# Dislocation density and cut-off radius from two orders of a nickel reflection

A nickel film deposited at high rate has its (111) planes parallel to the surface. Its 111 and 222 peaks, scanned along the film normal, have been corrected for the instrument and Fourier analysed. $A_1(L)$ and $A_2(L)$ are the resulting coefficients for 111 and 222, with $A_m(0)=1$. The length $L$ runs along the film normal. The readings below are made for this exercise and rounded as data are.

| $L$ (nm) | $A_1$ (111) | $A_2$ (222) |
|---|---|---|
| 4 | 0.894 | 0.781 |
| 7 | 0.789 | 0.551 |
| 12 | 0.605 | 0.243 |

Each reading has an independent standard error $\sigma=$ 0.001, rounding included. Find the dislocation density $\rho$ and the outer cut-off $R_e$, with their errors.

**Premises.**

- All dislocations are straight screws with Burgers vectors $\tfrac12\langle110\rangle$ of length $b$, shared equally among the six $\langle110\rangle$ line directions. $\rho$ is the total line length per volume.
- Both signs are equally likely, and different dislocations contribute uncorrelated strains.
- Mutual compensation of the signs at larger distances is represented by a cut-off $R$, defined in step 2. This is the model used here for a restrictedly random arrangement.
- The mean strain $\varepsilon_L$ of a column of length $L$ is Gaussian with zero mean.
- Size and strain broadening are independent, so their coefficients multiply.
- The film has the elastic constants of bulk nickel at room temperature: $C_{11}=$ 248.1 GPa, $C_{12}=$ 154.9 GPa and $C_{44}=$ 124.2 GPa (compiled values, Blaschke).

## Step 1: the strain of one screw

**Predict:** which of the six line directions strain the (111) spacing?

A screw displaces atoms parallel to its line. The three $\langle110\rangle$ directions lying in (111) therefore give no displacement along the normal. The other three are equivalent under the threefold rotation about the normal, so take $z\parallel[110]$, $x\parallel[001]$ and $y\parallel[1\bar10]$. The unit normal is then
$$\hat g=\cos\psi\,\hat z+\sin\psi\,\hat x,\qquad \cos^2\psi=\tfrac23,\quad \sin^2\psi=\tfrac13 .$$

The shear modulus for $xz$ is $C_{44}$, and that for $yz$ is $C'=(C_{11}-C_{12})/2$. Equilibrium of the displacement $u_z$ requires
$$C_{44}\,\partial_x^2u_z+C'\,\partial_y^2u_z=0 .$$
Put $Z=C_{44}/C'$ and $Y=\sqrt Z\,y$. The equation becomes Laplace's equation in $(x,Y)$, and the solution that gains $b$ in one turn is $b/2\pi$ times the polar angle in that plane. The strain along the normal is
$$e=\sin\psi\cos\psi\,\frac{\partial u_z}{\partial x}=-\frac{b\sin\psi\cos\psi}{2\pi}\,\frac{Y}{x^2+Y^2}.$$
The jump by $b$ across the cut changes the diffraction phase by a whole multiple of $2\pi$, so this strain is all that the phase needs.

## Step 2: from one screw to the logarithm

Take two points of a column whose projections on $x$ are a distance $t$ apart. Their strain covariance is the density times the integral, over dislocation positions, of the product of the two strains. We count dislocations within a radius $R$ of the first point in the $(x,Y)$ plane, with $t<R$. In real space this region is an ellipse with semi-axes $R$ and $R/\sqrt Z$.

In polar coordinates $(r,\varphi)$ of that plane, the integral without its prefactors is
$$G(t)=\int_0^R r\,dr\int_0^{2\pi}\frac{\sin^2\varphi\,d\varphi}{r^2+t^2-2rt\cos\varphi}.$$

**Predict:** the angular integral depends on one of the two lengths $r$ and $t$. Which one?

It equals $\pi/\max(r,t)^2$, so the larger length decides. Hence
$$G(t)=\pi\left[\int_0^t\frac{r\,dr}{t^2}+\int_t^R\frac{dr}{r}\right]=\pi\left[\ln\frac Rt+\frac12\right].$$

The active screws have density $\rho/2$, the area element is $dx\,dy=dx\,dY/\sqrt Z$, and $\sin^2\psi\cos^2\psi=2/9$. The covariance is therefore
$$K(t)=\frac{\rho}{2}\cdot\frac{2}{9}\cdot\frac{b^2}{4\pi^2\sqrt Z}\,G(t)=\frac{\rho C b^2}{4\pi}\left[\ln\frac Rt+\frac12\right],\qquad C=\frac{1}{9\sqrt Z}.$$
This $C$ is the contrast factor averaged over all six line directions.

The variance of $\varepsilon_L$ is the average of $K$ over all pairs of points in the column. The projected column length is $\ell=L\sin\psi=L/\sqrt3$. Pairs separated by the fraction $v$ of it have weight $2(1-v)$, and
$$\int_0^1 2(1-v)(-\ln v)\,dv=\tfrac32 .$$
So the bracket becomes $\ln(R/\ell)+2$, and
$$\boxed{\langle\varepsilon_L^2\rangle=\frac{\rho C b^2}{4\pi}\ln\frac{R_e}{L}},\qquad R_e=\sqrt3\,e^2R .$$
Here $e^2$ is the square of the base of natural logarithms. The condition $\ell<R$ reads $L<R_e/e^2$.

## Step 3: the Fourier coefficients

Let $d$ be the 111 spacing. Order $m$ has spacing $d/m$, and its strain coefficient is the mean of $\exp(2\pi i mL\varepsilon_L/d)$. For a Gaussian strain this is
$$A_m^D=\exp\left[-\frac{2\pi^2m^2L^2\langle\varepsilon_L^2\rangle}{d^2}\right]=\exp\left[-\frac{\pi}{2}\,\frac{m^2\rho Cb^2L^2}{d^2}\ln\frac{R_e}{L}\right].$$

**Predict:** must the lattice parameter $a$ be known?

No. With $b=a/\sqrt2$ and $d=a/\sqrt3$ the ratio $b^2/d^2$ is $3/2$. The size coefficient $A^S(L)$ is the same for both orders, so
$$A_m=A^S\exp\left[-\frac{3\pi}{4}m^2\rho C L^2\ln\frac{R_e}{L}\right].$$

## Step 4: a straight line

**Predict:** which combination of $A_1$ and $A_2$ removes the size effect?

Their ratio does. Define $q=\ln(A_1/A_2)$ and $y=q/L^2$. The strain exponents of the two orders differ by $4-1=3$ times that of the first order, which gives
$$y=P\ln\frac{R_e}{L},\qquad P=\frac{9\pi}{4}\rho C .$$
For $L<R_e/e^2$, $y$ plotted against $\ln L$ is a straight line with slope $-P$, whose extrapolation reaches zero at $L=R_e$. Eliminating the strain instead gives $A^S=A_1^{4/3}A_2^{-1/3}$.

| $L$ (nm) | $q$ | $y$ (nm$^{-2}$) | $A^S$ |
|---|---|---|---|
| 4 | 0.135 | 0.00845 | 0.935 |
| 7 | 0.359 | 0.00733 | 0.889 |
| 12 | 0.912 | 0.00633 | 0.820 |

We determine the line from the first and third lengths and keep the second as a check. With $\Lambda=\ln(L_3/L_1)$,
$$P=\frac{y_1-y_3}{\Lambda},\qquad \ln R_e=\ln L_1+\frac{y_1}{P}.$$

The two lengths give $P=$ 0.00192 nm$^{-2}$. The elastic constants give $Z=$ 2.67 and $C=$ 0.0681. Hence
$$\rho=\frac{4P}{9\pi C}= 3.99 × 10¹⁵\ \text{m}^{-2},\qquad R_e= 324\ \text{nm}.$$

The cut-off of step 2 is $R=R_e/(\sqrt3\,e^2)=$ 25.3 nm. The limit $R_e/e^2=$ 43.9 nm exceeds the longest $L$ used, so the condition for the logarithm is met.

## Step 5: carry the errors through

**Predict:** will $\rho$ or $R_e$ have the larger relative error?

To first order, the error of each $y_i$ is
$$\sigma_{y_i}=\frac{\sigma}{L_i^2}\sqrt{\frac1{A_1(L_i)^2}+\frac1{A_2(L_i)^2}} .$$
The factor $1/L_i^2$ makes the short length the less certain one here: $\sigma_{y_1}$ is 3.45 times $\sigma_{y_3}$.

Differentiating the two solutions gives
$$dP=\frac{dy_1-dy_3}{\Lambda},\qquad d\ln R_e=\frac{dy_1}{P}-\frac{y_1\,dP}{P^2}=\frac{y_1\,dy_3-y_3\,dy_1}{\Lambda P^2}.$$
The last form uses $P-y_1/\Lambda=-y_3/\Lambda$. The readings are independent, so variances add:
$$\frac{\sigma_\rho}{\rho}=\frac{\sqrt{\sigma_{y_1}^2+\sigma_{y_3}^2}}{\Lambda P},\qquad
\sigma_{\ln R_e}=\frac{\sqrt{y_3^2\sigma_{y_1}^2+y_1^2\sigma_{y_3}^2}}{\Lambda P^2}.$$

The relative error of $\rho$ is 5.2 percent, and $\sigma_{\ln R_e}=$ 0.18. The cut-off has the larger relative error. Its one-standard-error interval, taken in $\ln R_e$, runs from 271 nm to 387 nm.

**Predict:** if a reading error raises $\rho$, which way does it move $R_e$?

In $dP$ and $d\ln R_e$ the coefficients of $dy_1$ have opposite signs, and so do those of $dy_3$. An error in any one reading that raises $\rho$ therefore lowers $R_e$. The correlation coefficient of $P$ and $\ln R_e$ is
$$-\frac{y_3\sigma_{y_1}^2+y_1\sigma_{y_3}^2}{\sqrt{\sigma_{y_1}^2+\sigma_{y_3}^2}\,\sqrt{y_3^2\sigma_{y_1}^2+y_1^2\sigma_{y_3}^2}}= −0.996.$$
The two errors must be used together with this correlation when a further quantity is computed from $\rho$ and $R_e$.

The contrast factor enters differently. The data fix the product $\rho C$, so a small relative change $\delta$ in $C$ changes $\rho$ by $-\delta$ to first order and leaves $R_e$ unchanged. The error quoted for $\rho$ contains the reading errors alone.

## Step 6: test the reserved length

**Predict:** what value of $q$ should the second length show?

The line gives $q=PL_2^2\ln(R_e/L_2)=$ 0.361, while the readings give 0.359. To judge the difference, write the prediction as an interpolation:
$$P\ln\frac{R_e}{L_2}=w\,y_1+(1-w)\,y_3,\qquad w=\frac{\ln(L_3/L_2)}{\Lambda}.$$
This form includes the correlation of $P$ and $R_e$ automatically. The standard error of the difference is
$$L_2^2\sqrt{\sigma_{y_2}^2+w^2\sigma_{y_1}^2+(1-w)^2\sigma_{y_3}^2}= 0.0035.$$
The difference has magnitude 0.0021, which is less than one standard error. The reserved readings agree with the logarithmic law within their errors.

$y=q/L^2$ is plotted against $L$ on a logarithmic scale, together with the line for $P=$ 0.00192 nm$^{-2}$ and $R_e=$ 324 nm. The reserved point falls close to the line through the other two. The zero at $R_e$ lies far to the right of all three readings and beyond the limit $R_e/e^2$, so there the line serves only as an extrapolation that defines $R_e$.

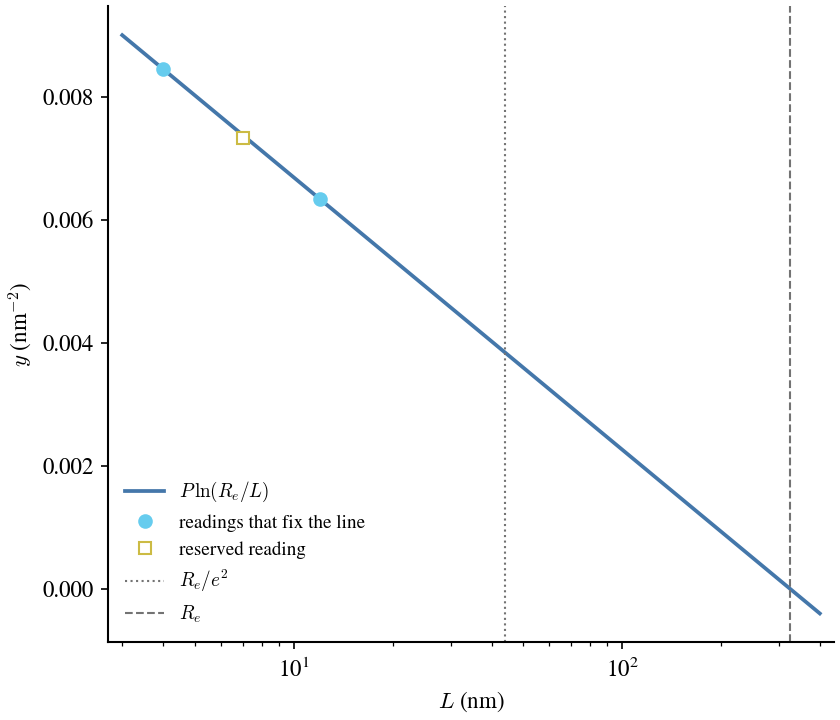

## Result

Under the stated premises the film has
$$\rho=( 3.99\pm 0.21)\times10^{15}\ \text{m}^{-2},\qquad \ln(R_e/\text{nm})= 5.78\pm 0.18.$$